# Tunnelling or filling traps? Planning a hydrogen measurement

Hydrogen diffuses through a nickel film, and its apparent activation energy $E_a=-d\ln D/d(1/k_BT)$ falls on cooling. Two models compete: tunnelling through one 0.40 eV barrier, or classical hopping among traps that fill. The parameters are illustrative, and the trap set was not fitted to the tunnelling curve. Here $c$ is total hydrogen and $N$ the number of traps, both per lattice site; $B$ is the trap binding energy, and $D$ is the tracer diffusivity.

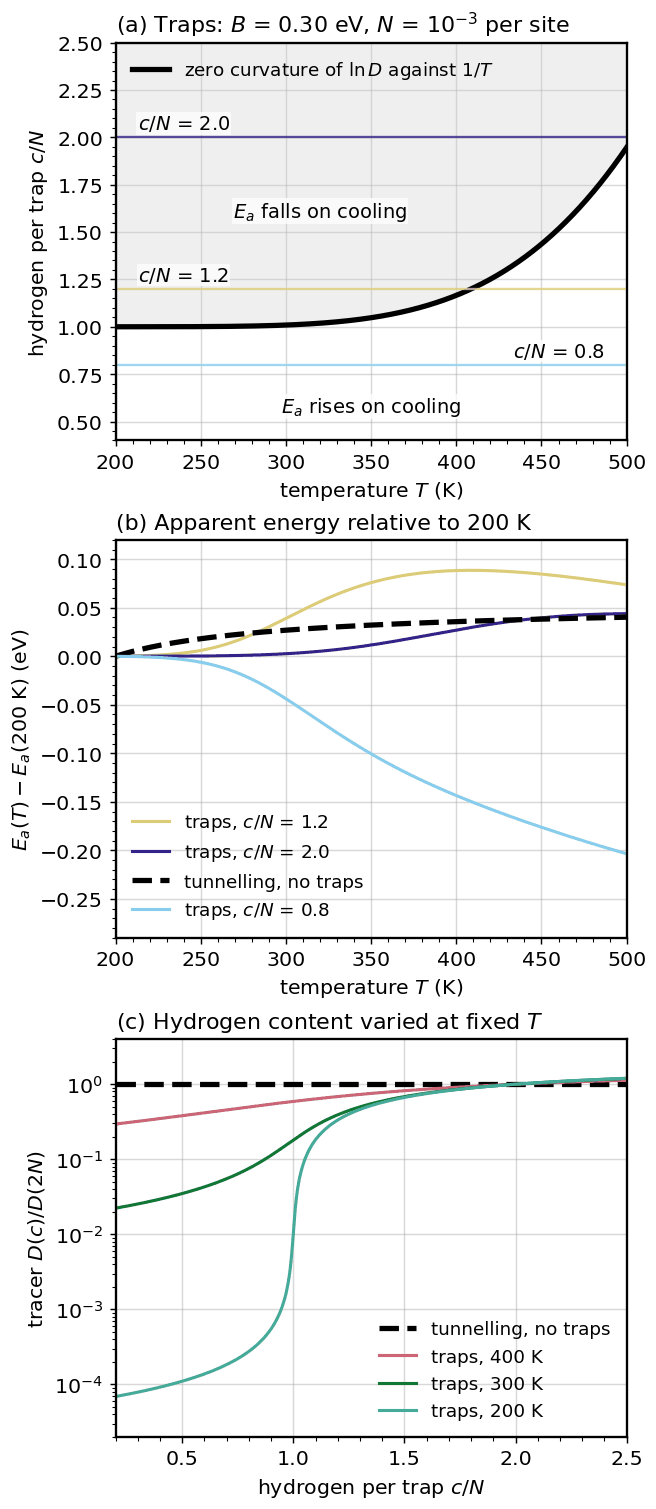

**1. Which of the three loadings gives traps the tunnelling sign throughout the range?**

Follow the horizontal lines in (a). Only one stays in the grey from 200 to 500 K. The $c/N=1.2$ line leaves it at the temperature where the yellow curve in (b) peaks: zero curvature of $\ln D$ is a stationary $E_a$.

**2. At $c/N=2.0$, would the total change in $E_a$ identify the mechanism?**

No: in (b) the dark blue and dashed curves end within about 0.005 eV of each other. They differ in where they rise. By 300 K the dashed curve has made about two-thirds of its climb, while the dark blue one has barely started, because its traps are still nearly full. Other trap parameters would move that rise, so a test independent of its position is better.

**3. You compare $c/N=2.0$ with 0.5 at fixed temperature. Which temperature is practical?**

Tracer time over a fixed distance scales as $1/D$. Choose a distance that takes one hour at $c/N=2.0$, then read (c) at 0.5. With traps, the second run takes under 3 hours at 400 K, roughly 30 hours at 300 K and about a year at 200 K. The largest contrast is the least usable; 300 or 400 K suffices. Tunnelling alone predicts one hour each time. The richer loading requires charging beyond nickel's solubility under one bar of hydrogen.

**4. If the content matters, can the same ratios yield $B$, even if the free hydrogen also tunnels?**

Yes, if tunnelling changes only the lattice diffusivity $D_L$. With local equilibrium, $D=D_Lx/c$, where $x$ is the free hydrogen per site, so $D_L$ cancels from $R=D(0.5N)/D(2N)$. When binding is strong, half-filled traps give $x\approx e^{-B/k_BT}$, while at $2N$ the free content is nearly constant. Hence $R\propto e^{-B/k_BT}$. Reading $R\approx1.1\times10^{-4}$ at 200 K and 0.035 at 300 K gives

$$B\approx\frac{k_B\ln(0.035/1.1\times10^{-4})}{1/200-1/300}\approx0.30\ \text{eV},$$

with temperatures in kelvin. This matches the value above (a).

A content-dependent $D$ would therefore reveal traps without excluding tunnelling. A flat result would reject these traps, but parallel classical paths with different barriers could still produce the bend.